Dear colleague,

Atoms that share one broad cavity mode and are continuously repumped can emit a flux that grows as the square of their number, in a line whose width is set by the decay rate of a single atom through the cavity. The conditions for this follow from four dimensionless ratios and the atom number.

The model

Take N ≫ 1 two-level atoms at rest in a lattice, with a common transition frequency ω and a common coupling g to one cavity mode of frequency ω + δ. Each atom decays into free space at rate γ, is repumped incoherently from the lower to the upper level at rate w, and suffers pure dephasing that adds ξ/2 to the decay rate of its dipole. The cavity loses energy at rate κ, all of it through the output mirror. The reservoirs are independent, Markovian and free of thermal photons. Frequencies are angular, and linewidths are full widths at half maximum.

Let b be the photon annihilation operator, S the sum of the atomic lowering operators, and Z the upper minus the lower population. In the rotating-wave approximation, and in the frame rotating at ω, the Hamiltonian is H = ħδ b†b + iħg(b†S − S†b). I factorise the mean values of products, which gives the mean-field equations

db/dt = −(κ/2 + iδ)b + gS,
dS/dt = −(Γ/2)S + gZb,
dZ/dt = N(w − γ) − (w + γ)Z − 2g(b*S + bS*),   (1)

with Γ = w + γ + ξ. The photon flux is Φ = κ|b|² and the power is ħωΦ. I set δ = 0 until we come to frequency pulling.

Dimensional analysis

When κ is the fastest rate, the field follows the dipole, b = 2gS/κ. Then dS/dt = (GZ − Γ)S/2, where

G = 4g²/κ = Cγ   (2)

and C is the single-atom cooperativity. One weakly excited atom thus acquires an extra energy decay rate G, and N inverted atoms have a gain NG. Measure time accordingly as τ = NGt, and put S = Ns, Z = Nz and b = (2gN/κ)y. With the field retained, (1) becomes

2β dy/dτ = s − y,
2 ds/dτ = zy − vs,
dz/dτ = u − 2ε − uz − (y*s + ys*).   (3)

The four ratios are

u = (w + γ)/(NG), the pump,
ε = γ/(NG) = 1/(NC), the free-space loss,
η = ξ/(NG), the dephasing,
β = NG/κ, the slowness of the field,

and v = u + η = Γ/(NG) is an abbreviation. The atom number has dropped out of (3), and Φ = N²G|y|². A steady flux is therefore N²G times a function of the ratios. By the bad-cavity limit I mean β → 0.

To connect G with your mirrors, take a standing-wave Gaussian mode of length L, waist r and finesse F, so that its volume is V = πr²L/4 and κ = πc/(LF). Place the atoms on axis at antinodes near the waist, with the dipole matrix element μ along the polarisation. In SI units g² = μ²ω/(2ε₀ħV) and γ = μ²ω³/(3πε₀ħc³). With λ = 2πc/ω these give

C = 6Fλ²/(π³r²).   (4)

Hence G scales as γF/r² and is independent of L, while β scales as NγF²L/r².

The pump: flux and thresholds

A steady state of (3) with s ≠ 0 has y = s and z = v. The third equation then gives 2|s|² = f, where

f = u(1 − η − u) − 2ε,
Φ = N²Gf/2 = (N/2)[w − γ − (w + γ)Γ/(NG)].   (5)

This does not contain β. The dark state s = y = 0 has z = 1 − 2ε/u and is unstable when this exceeds v, which is the same condition as f > 0.

For ε = η = 0, (5) reduces to

Φ = (Nw/2)[1 − w/(NG)].   (6)

At small w the inversion is near zero, half the atoms are available to the pump, and each pump event yields a photon. At large w the pump damps the dipole, and the inversion z = w/(NG) needed to sustain it reaches its ceiling of 1 at w = NG. The crossover is the maximum at w = NG/2, with power ħωN²G/8.

With loss and dephasing restored, f vanishes at

u± = [1 − η ± √((1 − η)² − 8ε)]/2.   (7)

Expanding for small ε and η gives the edges of the emission window,

w₋ ≈ γ(1 + 4ε + 2η),   w₊ ≈ NG − 3γ − ξ,

so to leading order the window is γ < w < NG. The maximum moves to u = (1 − η)/2, where the flux is (N²G/8)[(1 − η)² − 8ε].

The atom number

The window (7) is open when 1 − η > √(8ε), that is, when N exceeds

N₀ = [√(2γ) + √(2γ + ξ)]²/G.

For ξ ≪ γ this is N₀ ≈ (8γ + 2ξ)/G, so without dephasing you need NC > 8. For ξ ≫ γ it is N₀ ≈ [ξ + √(8γξ)]/G, and the two regimes meet where ξ is of order γ.

At fixed w, (5) reads Φ = N(w − γ)/2 − (w + γ)Γ/(2G), which is linear in N. To obtain the N² law you must raise w in proportion to N.

The cavity: stability

Linearise (3) about the emitting state, with y and s real and perturbations proportional to exp(pτ). The determinant of the three equations gives

p(p + u)(1 + βv + 2βp) + f(1 + βp) = 0.   (8)

For small β one root lies near −1/(2β) and describes the field catching up with the dipole. Dividing (8) by 1 + βv + 2βp shows that the other two obey, to first order in β,

p² + (u − βf)p + f(1 − βv) = 0.

The lag of the field therefore reduces the damping coefficient from u to u − βf.

At β = 0 the roots are p = [−u ± √(u² − 4f)]/2. For 4f > u² the amplitude rings and decays at the rate (w + γ)/2. With ε = η = 0 the ringing ends at u = 4/5, and as u → 1 the slower decay rate falls to NG(1 − u).

For arbitrary β, the Routh–Hurwitz criterion applied to (8) gives stability when

u(1 + βv)(1 + βv + 2βu) > βf(1 − βv − 2βu).   (9)

The left side exceeds u and the right side is below βu, because f < u. Thus β ≤ 1 guarantees stability throughout the window. When u, η and ε/u tend to zero at fixed β, (9) tends to β < 1, so for β > 1 a sufficiently weakly pumped state of this kind is unstable. The crossover β = 1 lies at N = κ/G, or 2g√N = κ.

The linewidth

Add the Langevin forces to (1) and assume small fluctuations about real steady values S₀ = √(Φ/G) and b₀ = 2gS₀/κ, with Z = Γ/G. The quadratures B = Im b and Q = Im S then decouple from the amplitudes:

dB/dt = −(κ/2)B + gQ + ζ₁,
dQ/dt = −(Γ/2)Q + [κΓ/(4g)]B + ζ₂.

The forces ζ₁ and ζ₂ are independent white noises, whose strengths D₁ and D₂ are the time integrals of their symmetrised autocorrelations. By the Einstein relation, each strength is twice the amplitude damping rate times the variance that the reservoir maintains. That variance is 1/4 for the vacuum field, and 1/4 per atom because a Pauli matrix squares to 1. Hence D₁ = κ/4 and D₂ = NΓ/4.

The combination Q − κB/(2g) decays at the rate (κ + Γ)/2. The combination X = Q + ΓB/(2g) has no restoring force, and its variance grows at the rate

D₂ + Γ²D₁/(4g²) = Γ(NG + Γ)/(4G).

A small common rotation of field and dipole by a phase ψ changes X by S₀(1 + Γ/κ)ψ. The variance of ψ therefore grows as Δω·t, with

Δω = Γ(NG + Γ)/[4Φ(1 + Γ/κ)²] = Gv(1 + v)/[2f(1 + βv)²].   (10)

Gaussian phase diffusion makes the field correlation decay as exp(−Δω|t|/2), so the line is a Lorentzian of width Δω.

For ε = η = β = 0,

Δω = (G/2)(1 + u)/(1 − u).   (11)

This is (G/2)(1 + 2u) at small u, equals 3G/2 at the power maximum, and rises as G/(1 − u) near the upper edge. At the maximum Φ/Δω = N²/12, whatever the atom and the cavity.

For β = 0 and ε, η ≪ u ≪ 1, the leading corrections in (10) are

Δω ≈ (G/2)[1 + 2u + (2ε + η)/u].

The two corrections balance at u = √(ε + η/2), where the line is narrowest, with Δω ≈ (G/2)[1 + 4√(ε + η/2)]. At weak pumping, meaning v ≪ (w − γ)/(w + γ), we have f ≈ u − 2ε and Δω ≈ GΓ/[2(w − γ)]. Dephasing thus dominates the width when γ ≪ w ≪ ξ, and enters as a relative correction ξ/w when w ≫ γ + ξ.

A finite cavity width multiplies the bad-cavity result by 1 − 2Γ/κ for Γ ≪ κ. In the opposite regime Γ ≫ κ, which requires β ≫ 1 and satisfies (9), equation (10) takes the Schawlow–Townes form

Δω ≈ [κ²/(4Φ)](1 + 1/z)(1 − 2κ/Γ).

As the criterion for small fluctuations I require Δω to lie far below the slowest amplitude decay rate. For β → 0 and weak pumping this reads w² − γ² ≫ GΓ, or w − γ ≫ G without dephasing. Near the upper edge, with ε = η = 0, it reads 1 − u ≫ 1/√N.

Detuning and frequency pulling

Now let δ ≠ 0, and let b and S vary as exp(−iΩt), so that the light has frequency ω + Ω. The first two equations of (1) require

[κ/2 + i(δ − Ω)](Γ/2 − iΩ) = g²Z.

The imaginary part gives Ω = Pδ, with the pulling coefficient

P = Γ/(κ + Γ) = βv/(1 + βv).   (12)

For Γ ≪ κ, P ≈ (Γ/κ)(1 − Γ/κ), which is w/κ to leading order when w ≫ γ + ξ. For Γ ≫ κ, P ≈ 1 − κ/Γ and the light follows the cavity. The crossover is Γ = κ. Since emission requires v < 1, P stays below β throughout the window.

The real part gives Z = (Γ/G)[1 + 4δ²/(κ + Γ)²], and the population balance gives Φ = [N(w − γ) − (w + γ)Z]/2. At u = 1/2 with ε = η = 0, detuning therefore lowers the flux by the fraction 4δ²/(κ + Γ)².

A small length change ΔL detunes the cavity by ωΔL/L in magnitude. It shifts the line by one linewidth when

ΔL = LΔω/(ωP).   (13)

At the power maximum, with ε = η = 0 and β → 0, this corresponds to δ = 3κ/N and ΔL = 3λ/(2NF). Shortening the cavity lowers P but leaves this tolerance on the mirror position unchanged.

Numbers for your lattice

I take λ = 578 nm as given for the Yb-171 clock line. The remaining inputs are assumed parameters, so the results belong to the two-level model: γ/2π = 10 mHz, ξ = 1 s⁻¹, N = 100000, L = 5 cm, F = 10000 and r = 0.1 mm.

These give κ/2π = 300 kHz, g/2π = 6.96 Hz and C = 0.0646. The single-atom rate is G/2π = 0.646 mHz, and the collective rate is NG/2π = 64.6 Hz. The three fixed ratios are all small:

ε = 1.55 × 10⁻⁴,   η = 0.00246,   β = 2.16 × 10⁻⁴.

The atom number lies between the minimum N₀ = 493 and the stability crossover κ/G = 4.64 × 10⁸. The window (7) runs from w = 1.0056 γ to w/2π = 64.5 Hz. The ideal peak power ħωN²G/8 is 1.75 pW, and loss and dephasing multiply it by 0.9938. At the peak the amplitude rings at 27.9 Hz and decays with a time constant of 9.87 ms.

The table follows from (5), (10), (12) and (13). Its rows are the numerical minimum of (10), the power maximum, and a point near the upper edge.

u | w/2π (Hz) | Φ (s⁻¹) | power (pW) | Δω/2π (mHz) | P | ΔL (fm)
0.0362 | 2.33 | 7.00 × 10⁵ | 0.240 | 0.376 | 8.33 × 10⁻⁶ | 4.36
0.499 | 32.2 | 5.05 × 10⁶ | 1.73 | 0.979 | 1.08 × 10⁻⁴ | 0.873
0.9 | 58.2 | 1.78 × 10⁶ | 0.611 | 6.34 | 1.95 × 10⁻⁴ | 3.14

The largest ratio of Δω to the slowest amplitude decay rate in these rows is 8.8 × 10⁻⁴, so all three meet the small-fluctuation criterion. The expansion for the narrowest line gives u ≈ 0.0372 and Δω/2π ≈ 0.371 mHz, to be compared with the first row.

The plot below shows the linewidth (10) against the pump u for your lattice, with ε = 1.55 × 10⁻⁴, η = 0.00246 and β = 2.16 × 10⁻⁴ held fixed, together with the ideal limit (11) and the expansion for ε, η ≪ u ≪ 1. At strong pumping the width follows (11) and rises steeply towards the upper edge, while at weak pumping dephasing and free-space loss lift it above that limit. Between the two lies a broad minimum a little above G/2, which the expansion describes well.

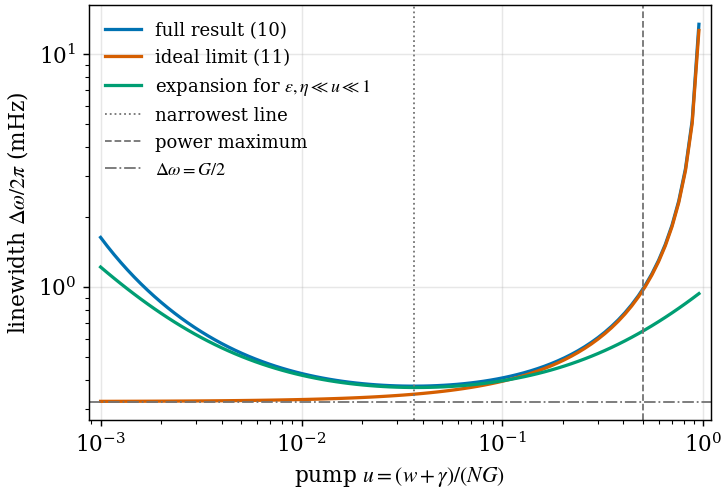

If you lower the pump from the second row to the first, you give up a factor of 7.2 in power. In return the line narrows by a factor of 2.6, the pulling falls by a factor of 13, and the mirror displacement that shifts the line by its own width grows by a factor of 5.0.

With best wishes